# Small-angle neutron diffraction from a vortex lattice

A type-II superconductor in its mixed state carries magnetic flux in vortices, which are lines encircled by supercurrent. When the vortices form a lattice, the field inside the sample is periodic, and it diffracts neutrons through their magnetic moment. We derive the positions of the diffraction spots from flux quantization, and their intensities from the London equation and the Born approximation. The positions give the mean field. The intensities give the penetration depth, the length over which the field of one vortex decays.

## 1. Premises and conventions

We use SI units. The elementary charge $e$ is positive, and the flux quantum is $\Phi_0=h/2e$, equal to 2.068 × 10⁻¹⁵ T m². The results hold under four premises.

1. **Sample.** The sample is a slab of face area $S$, thickness $t$ and volume $V=St$, with its normal along $z$. Its dimensions are large compared with the vortex spacing and the penetration depth. Inside, the field is $b(x,y)\,\hat{\mathbf z}$, with spatial mean $B$. Outside, we take the field to be uniform and equal to $B$.
2. **Vortices.** The vortices are straight, parallel to $z$, and arranged on a perfect triangular lattice. Their cores are treated as points. This means that the core radius $\xi$ is small compared with the penetration depth and with $1/q$, where $q$ is the wave number of the field modulation under study.
3. **Two condensates.** The superconductor has two bands, each with its own gap and its own condensate of electron pairs. Each condensate obeys the local London relation, is isotropic in the $xy$ plane, and has a uniform London length, $\lambda_1$ or $\lambda_2$. The two share one phase $\chi$, which winds once around each vortex.
4. **Neutrons.** The beam is parallel and monochromatic, with wavelength $\lambda_n$, wave number $k=2\pi/\lambda_n$ and flux $\phi$ (neutrons per unit area and time). Scattering is elastic and is treated in the first Born approximation, with no attenuation of the beam. The detector collects the whole of one spot.

The scattering vector is $\mathbf Q=\mathbf k_f-\mathbf k_i$, the final minus the incident wave vector. Reciprocal lattice vectors include the factor $2\pi$, and angles in formulas are in radians.

## 2. One flux quantum per cell

Let $\mathbf A$ be the vector potential, so that $\nabla\times\mathbf A=b\,\hat{\mathbf z}$. We choose the sign of $\chi$ so that it rises by $2\pi$ on a counterclockwise circuit of a vortex, seen from positive $z$. The London relation for the current density of condensate $i$ is then

$$\mu_0\mathbf j_i=\frac{1}{\lambda_i^2}\left(\frac{\Phi_0}{2\pi}\nabla\chi-\mathbf A\right),\qquad i=1,2 .$$

The bracket is the same for both condensates because they share the phase. The total current $\mathbf j=\mathbf j_1+\mathbf j_2$ therefore obeys a relation of the same form:

$$\mu_0\lambda^2\,\mathbf j=\frac{\Phi_0}{2\pi}\nabla\chi-\mathbf A,\qquad \frac{1}{\lambda^2}=\frac{1}{\lambda_1^2}+\frac{1}{\lambda_2^2}. \tag{1}$$

This defines the penetration depth $\lambda$ of the two-gap superconductor.

Now integrate Eq. (1) counterclockwise around a primitive cell of the vortex lattice, drawn with one vortex in its interior. The current is periodic, and opposite edges of the cell are traversed in opposite directions, so the integral of $\mathbf j$ vanishes. The integral of $\nabla\chi$ is $2\pi$. By Stokes' theorem, the integral of $\mathbf A$ is the flux through the cell, $BS_c$, where $S_c$ is the cell area. Hence

$$BS_c=\Phi_0 . \tag{2}$$

Each cell carries one flux quantum, whatever the values of $\lambda_1$ and $\lambda_2$.

## 3. Positions of the spots

Let $d$ be the distance between neighboring vortices. In axes attached to the vortex lattice, the primitive vectors are

$$\mathbf a_1=d\,(1,\,0),\qquad \mathbf a_2=d\left(-\tfrac12,\,\tfrac{\sqrt3}{2}\right).$$

They span the area $S_c=\sqrt3\,d^2/2$, and Eq. (2) gives

$$d=\sqrt{\frac{2\Phi_0}{\sqrt3\,B}} . \tag{3}$$

The reciprocal vectors are defined by $\mathbf a_i\cdot\mathbf g_j=2\pi\delta_{ij}$. Solving these four equations gives

$$\mathbf g_1=\frac{2\pi}{d}\left(1,\,\frac{1}{\sqrt3}\right),\qquad \mathbf g_2=\frac{2\pi}{d}\left(0,\,\frac{2}{\sqrt3}\right).$$

A general reciprocal lattice vector is $\mathbf G=m\mathbf g_1+n\mathbf g_2$, with integers $m$ and $n$. Its length is

$$q_{mn}=\frac{4\pi}{\sqrt3\,d}\sqrt{m^2+mn+n^2}.$$

The six shortest nonzero vectors are $\pm\mathbf g_1$, $\pm\mathbf g_2$ and $\pm(\mathbf g_1-\mathbf g_2)$, and they form a regular hexagon. Inserting Eq. (3), we find their common length:

$$\boxed{q_{10}=2\pi\sqrt{\frac{2B}{\sqrt3\,\Phi_0}}} \tag{4}$$

No material parameter appears in Eq. (4). The size of the hexagon measures $B$, and it doubles when $B$ is multiplied by four.

## 4. The London form factor

To find the field between the vortices, take the curl of Eq. (1). Ampère's law reads $\mu_0\mathbf j=\nabla\times(b\,\hat{\mathbf z})$. The field has no divergence, so the curl of the left side is $-\lambda^2\nabla^2b\,\hat{\mathbf z}$.

On the right side, the curl of $\nabla\chi$ vanishes away from the cores, yet its circulation around each core is $2\pi$. By Stokes' theorem it is a two-dimensional delta function of weight $2\pi$ at each vortex position $\mathbf R$. The result is the London equation with sources:

$$b-\lambda^2\nabla^2b=\Phi_0\sum_{\mathbf R}\delta^2(\mathbf r-\mathbf R). \tag{5}$$

Since $b$ is periodic, it has a Fourier series:

$$b(\mathbf r)=\sum_{\mathbf G}F_{\mathbf G}\,e^{i\mathbf G\cdot\mathbf r},\qquad F_{\mathbf G}=\frac{1}{S_c}\int_{\text{cell}}b\,e^{-i\mathbf G\cdot\mathbf r}\,d^2r .$$

The coefficient $F_{\mathbf G}$ is the **form factor**. With this normalization it has the unit of a magnetic field.

Put the origin on a vortex and write $q=|\mathbf G|$. The Laplacian multiplies each Fourier term by $-q^2$, so the left side of Eq. (5) has the coefficients $(1+\lambda^2q^2)F_{\mathbf G}$. One cell contains one delta function, so every coefficient of the right side is $\Phi_0/S_c$, which equals $B$ by Eq. (2). Equating the two gives

$$\boxed{F(q)=\frac{B}{1+\lambda^2q^2}} \tag{6}$$

At $q=0$ this returns the mean field $B$, as the definition of $F$ requires. At fixed $B$ and nonzero $q$, a longer penetration depth gives a weaker modulation.

## 5. Scattering amplitude of the field

The neutron has the magnetic moment $\boldsymbol\mu=-\gamma\mu_N\boldsymbol\sigma$. Here $\boldsymbol\sigma$ is the vector of Pauli matrices, $\mu_N=e\hbar/2m_p$ is the nuclear magneton, $m_p$ is the proton mass, and $\gamma$ has the given value 1.913. The field points along $z$ everywhere, so the spin component along $z$ is conserved. A neutron with $\sigma_z=s=\pm1$ sees the potential energy

$$U(\mathbf r)=s\,\gamma\mu_N\,b(\mathbf r).$$

The mean field contributes a constant to $U$, the same inside and outside the slab, and so deflects nothing. We use one wave number $k$ for both spin states, which adds the condition $\gamma\mu_NB\ll\hbar^2k^2/2m_n$, where $m_n$ is the neutron mass. The scattering potential is the remainder, $\delta U=s\gamma\mu_N(b-B)$.

The first Born approximation gives the scattering amplitude as a Fourier transform of this potential:

$$f(\mathbf Q)=-\frac{m_n}{2\pi\hbar^2}\int_V\delta U\,e^{-i\mathbf Q\cdot\mathbf r}\,d^3r .$$

The constants combine into a multiple of $1/\Phi_0$. Using the definition of $\mu_N$ and $\Phi_0=\pi\hbar/e$, we have

$$\frac{m_n\gamma\mu_N}{2\pi\hbar^2}=\gamma\,\frac{m_n}{m_p}\,\frac{e}{4\pi\hbar}=\frac{\tilde\gamma}{4\Phi_0},\qquad \tilde\gamma\equiv\gamma\,\frac{m_n}{m_p}.$$

The value of $\tilde\gamma$ is 1.916. Inserting the Fourier series of the field gives

$$f(\mathbf Q)=-s\sum_{\mathbf G\ne0}\rho_{\mathbf G}\int_V e^{-i(\mathbf Q-\mathbf G)\cdot\mathbf r}\,d^3r,\qquad \rho_{\mathbf G}=\frac{\tilde\gamma\,F_{\mathbf G}}{4\Phi_0}. \tag{7}$$

The quantity $\rho_{\mathbf G}$ is a scattering length per unit volume. The differential cross section is $d\sigma/d\Omega=|f|^2$. The sign $s$ drops out of it, so the magnetic intensity does not depend on the polarization of the beam.

## 6. The rocking curve

A rocking curve is the count rate in one spot as a function of the angle between beam and sample. We obtain it in three steps.

**Step 1: integrate over the slab.** The integral in Eq. (7) is a product of an integral over the face and one over the thickness. The face integral is sharply peaked where the in-plane part $\mathbf Q_\perp$ of the scattering vector equals $\mathbf G$. By Parseval's theorem, its squared modulus has the total weight $(2\pi)^2S$ in the $\mathbf Q_\perp$ plane. For a wide slab it therefore becomes $(2\pi)^2S\,\delta^2(\mathbf Q_\perp-\mathbf G)$, and terms with different $\mathbf G$ do not overlap.

Since $\mathbf G$ has no $z$ component, the thickness integral is

$$\int_{-t/2}^{t/2}e^{-iQ_zz}\,dz=t\,\operatorname{sinc}\frac{Q_zt}{2},\qquad \operatorname{sinc}u\equiv\frac{\sin u}{u}.$$

The cross section for one spot is thus

$$\frac{d\sigma}{d\Omega}=(2\pi)^2S\,|\rho_{\mathbf G}|^2\,t^2\operatorname{sinc}^2\!\left(\frac{Q_zt}{2}\right)\delta^2(\mathbf Q_\perp-\mathbf G). \tag{8}$$

**Step 2: integrate over the detector.** Elastic scattering puts $\mathbf k_f$ on a sphere of radius $k$, and we take the forward half, $k_{fz}>0$. A patch of this sphere has the area $k^2d\Omega$. Its projection on the $xy$ plane is smaller by the factor $k_{fz}/k$, so

$$d\Omega=\frac{d^2Q_\perp}{k\,k_{fz}} .$$

The count rate $P$ is the flux times the cross section integrated over the spot. The delta function does the integral, and with $2\pi/k=\lambda_n$ we get

$$P=\phi\,S\,|\rho_{\mathbf G}|^2\lambda_n^2\,t^2\,\frac{k}{k_{fz}}\operatorname{sinc}^2\frac{Q_zt}{2}. \tag{9}$$

**Step 3: express $Q_z$ through the rocking angle.** Rotate sample and field together by an angle $\omega$ about an axis in the plane of the slab, and from here on call that axis $y$. Let $\mathbf G$ make an angle $\eta$ with the $x$ axis, with $\cos\eta>0$. In the frame of the sample,

$$\mathbf k_i=k\,(-\sin\omega,\,0,\,\cos\omega),\qquad \mathbf G=q\,(\cos\eta,\,\sin\eta,\,0).$$

The in-plane part of $\mathbf k_f$ is $(q\cos\eta-k\sin\omega,\;q\sin\eta)$. Its $z$ component follows from $|\mathbf k_f|=k$:

$$k_{fz}=\sqrt{k^2\cos^2\omega+2kq\cos\eta\,\sin\omega-q^2},\qquad Q_z=k_{fz}-k\cos\omega . \tag{10}$$

Equations (9) and (10) together are the rocking curve. It is centered on the angle $\omega_0$ at which $Q_z=0$. There the last two terms under the root cancel, so

$$\sin\omega_0=\frac{\sin\theta}{\cos\eta},\qquad \sin\theta\equiv\frac{q}{2k}=\frac{q\lambda_n}{4\pi}. \tag{11}$$

We require $\cos\eta>\sin\theta$, so that the rotation carries the spot through this condition. The second relation in Eq. (11) is Bragg's law for planes of spacing $2\pi/q$, and the beam is deflected by $2\theta$. The deflection is small when this spacing is large compared with the neutron wavelength.

At the center of the curve, $k_{fz}=k\cos\omega_0$. The slab intercepts $\phi S\cos\omega_0$ neutrons per unit time, so the fraction diffracted into the spot is

$$R=\left(\frac{|\rho_{\mathbf G}|\,\lambda_n\,t}{\cos\omega_0}\right)^2 . \tag{12}$$

The premise of an unattenuated beam requires $R\ll1$.

## 7. The rocking-integrated intensity

The integrated intensity is the area under the rocking curve, $I=\int P\,d\omega$. It is a count rate multiplied by an angle. To evaluate it, we change the variable from $\omega$ to $Q_z$. Differentiating Eq. (10) gives

$$\frac{dQ_z}{d\omega}=\frac{k\cos\omega\,(q\cos\eta-k\sin\omega)}{k_{fz}}+k\sin\omega .$$

At $\omega_0$, where $k_{fz}=k\cos\omega_0$, the terms in $k\sin\omega_0$ cancel and the slope is $q\cos\eta$. The first zeros of the sinc function lie at $Q_z=\pm2\pi/t$. To first order, they are displaced from the center of the curve by

$$\delta\omega=\frac{2\pi}{q\,t\cos\eta}. \tag{13}$$

We take the limit of a thick slab, in which $\delta\omega$ tends to zero at fixed $\omega_0$. The slope and $k_{fz}$ can then be held at their central values, and the range of $Q_z$ can be extended to the whole axis. With $\int_{-\infty}^{\infty}\operatorname{sinc}^2u\,du=\pi$,

$$\int t^2\operatorname{sinc}^2\!\left(\frac{Q_zt}{2}\right)d\omega=\frac{1}{q\cos\eta}\int_{-\infty}^{\infty}t^2\operatorname{sinc}^2\!\left(\frac{Q_zt}{2}\right)dQ_z=\frac{2\pi t}{q\cos\eta}.$$

Insert this in Eq. (9), set $St=V$, and take $\rho_{\mathbf G}$ from Eq. (7):

$$I=2\pi\,\phi V\left(\frac{\tilde\gamma}{4}\right)^2\frac{\lambda_n^2\,|F(q)|^2}{\Phi_0^2\,q\,\cos\eta\,\cos\omega_0}. \tag{14}$$

This equals the central count rate times $\delta\omega$. The height of the curve grows as $t^2$ and its width falls as $1/t$, so the area is proportional to the volume.

For a spot whose $\mathbf G$ is perpendicular to the rocking axis, $\eta=0$ and $\omega_0=\theta$. The remaining angular factor is $1/\cos\theta=1+\theta^2/2+\dots$, so to leading order in the Bragg angle

$$\boxed{I=2\pi\,\phi V\left(\frac{\tilde\gamma}{4}\right)^2\frac{\lambda_n^2\,|F(q)|^2}{\Phi_0^2\,q}} \tag{15}$$

Writing $\gamma$ in place of $\tilde\gamma$, which equates the neutron and proton masses, lowers $I$ by 0.28 percent.

## 8. What the intensity measures

### The inverse fourth power of the penetration depth

For the six innermost spots, Eq. (4) makes $\lambda^2q_{10}^2$ proportional to the mean field. Define

$$X\equiv\lambda^2q_{10}^2=\frac{B}{B_*},\qquad B_*=\frac{\sqrt3\,\Phi_0}{8\pi^2\lambda^2}.$$

Equation (6) becomes $F=B_*X/(1+X)$. As the field rises, the form factor approaches the constant $B_*$. Equation (15) takes the form

$$I=I_\infty\left(\frac{X}{1+X}\right)^2,\qquad I_\infty=\frac{3\,\tilde\gamma^2\,\phi V\lambda_n^2}{512\,\pi^3\,q_{10}\,\lambda^4}. \tag{16}$$

For $X\gg1$, the intensity is therefore proportional to $\lambda^{-4}$, and it falls as $B^{-1/2}$ through the factor $1/q_{10}$. At any $X$, the local exponent at fixed field follows from differentiating the logarithm of $(1+\lambda^2q_{10}^2)^{-2}$:

$$\frac{\partial\ln I}{\partial\ln\lambda}=-\frac{4X}{1+X}. \tag{17}$$

The condition on $X$ can be related to the lower critical field. For $\ln(\lambda/\xi)\gg1$, London theory gives $B_{c1}=\Phi_0\ln(\lambda/\xi)/(4\pi\lambda^2)$ to logarithmic accuracy. Then $B_*/B_{c1}=\sqrt3/[2\pi\ln(\lambda/\xi)]$, which is less than one, so $B\gg B_{c1}$ ensures $X\gg1$. Together with the premise of point cores, the range of the $\lambda^{-4}$ law is $1/\lambda\ll q_{10}\ll1/\xi$.

### From a measured intensity to the penetration depth

The spot position gives $q=q_{10}$, and Eq. (4) then gives $B$. Solving Eq. (14) for the form factor and Eq. (6) for the penetration depth yields

$$F=\frac{4\Phi_0}{\tilde\gamma\,\lambda_n}\sqrt{\frac{I\,q\cos\eta\,\cos\omega_0}{2\pi\,\phi V}},\qquad \lambda=\frac1q\sqrt{\frac BF-1}. \tag{18}$$

### The share of each condensate

The two London lengths enter the intensity through the sum in Eq. (1), so one intensity fixes that sum and leaves its division open. Let $w=\lambda^2/\lambda_1^2$ be the share of condensate 1 in $1/\lambda^2$. If the contribution of condensate 2 is removed at fixed $B$ and $\lambda_1$, the spots stay in place and $X$ becomes $X/w$. The new intensity $I_1$ obeys

$$\frac{I_1}{I}=\left(\frac{1+X}{1+X/w}\right)^2=w^2\left(\frac{1+X}{w+X}\right)^2 . \tag{19}$$

For large $X$ this ratio tends to $w^2$, the square of the share that remains.

## 9. Numerical illustration: a two-gap model on the MgB₂ lattice

Consider a model two-gap superconductor with the crystal lattice of MgB₂ and the field along the $c$ axis. We assume point cores and the round London lengths $\lambda_1$ = 100 nm and $\lambda_2$ = 150 nm. The form factors and intensities below rest on these assumed parameters and belong to the model.

The slab has a face area of 1 mm² and a thickness of 0.05 mm, and the mean field is 0.2 T. The neutrons have a wavelength of 1 nm and a flux of 10⁷ cm⁻² s⁻¹. We rock through one of the innermost spots with $\eta=0$.

**Crystal reflections.** MgB₂ has the hexagonal AlB₂ structure, with the compiled lattice constants $a$ = 3.0834 Å and $c$ = 3.5213 Å at 300 K (listed by Loa, 2002), which the model adopts unchanged. The largest spacing of lattice planes is the greater of $c$ and $\sqrt3\,a/2$, which here is $c$. Bragg's law then allows crystal reflections up to a wavelength of $2c$ = 0.704 nm. The chosen wavelength is longer, so the crystal lattice produces no Bragg spot at any orientation.

**Geometry.** Equation (3) gives a vortex spacing of 109 nm, which is 354 times the lattice constant $a$. Equation (4) gives $q_{10}$ = 0.0664 nm⁻¹. By Eq. (11), the beam is deflected by $2\theta$ = 0.606°. By Eq. (13), the first zeros of the rocking curve lie 0.108° on either side of its center.

**Conditions.** The slab is 458 vortex spacings thick. The ratio of the Zeeman energy $\gamma\mu_NB$ to the neutron's kinetic energy is 1.5 × 10⁻⁵. The factor $1/\cos\theta$, dropped in Eq. (15), exceeds one by 1.4 × 10⁻⁵.

**Intensities.** The table follows the calculation from Eq. (1) to Eq. (14), with both condensates and with condensate 2 removed.

| Quantity | Both condensates | Condensate 1 alone |
|---|---|---|
| Penetration depth (nm) | 83.2 | 100 |
| $X$ | 30.5 | 44.1 |
| Form factor $F$ (mT) | 6.34 | 4.44 |
| Scattering length density $\rho_{\mathbf G}$ (m⁻²) | 1.47 × 10¹² | 1.03 × 10¹² |
| Diffracted fraction $R$ (percent) | 0.540 | 0.264 |
| Central count rate (s⁻¹) | 540 | 264 |
| Integrated intensity (rad s⁻¹) | 1.02 | 0.499 |

In both cases the spot takes less than one percent of the beam, as the condition $R\ll1$ requires.

With both condensates, $B_*$ is 6.55 mT, and the intensity is 0.938 times the limiting value $I_\infty$ of Eq. (16). The exponent in Eq. (17) is −3.87, close to the limit of $-4$. To first order, an error of 10 percent in the intensity therefore produces an error of 2.6 percent in the penetration depth obtained from Eq. (18).

Condensate 1 has the share $w$ = 0.692. Removing condensate 2 leaves the spot at the same angle and multiplies its integrated intensity by 0.489, compared with the limiting value $w^2$ = 0.479 from Eq. (19).

The integrated intensity with both condensates is compared below with that of condensate 1 alone, as a function of the mean field, for the same slab and beam and with point cores, $\lambda_1$ = 100 nm and $\lambda_2$ = 150 nm. Well above $B_*$, each curve approaches its own limit $I_\infty$ from Eq. (16), which falls as $B^{-1/2}$, and the ratio of the two tends to $w^2$. Toward lower fields the curves drop below these limits and draw together, because the intensity becomes less sensitive to the penetration depth, as Eq. (17) predicts.

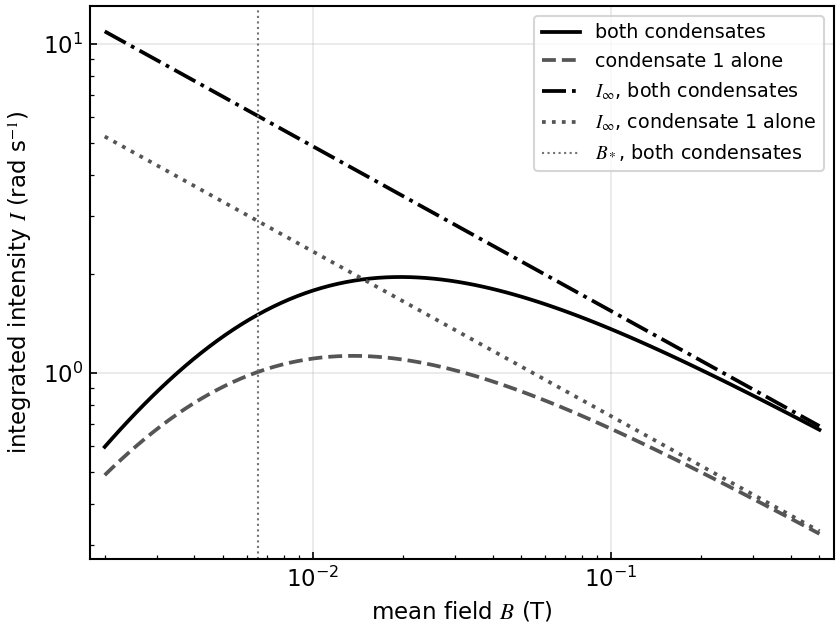

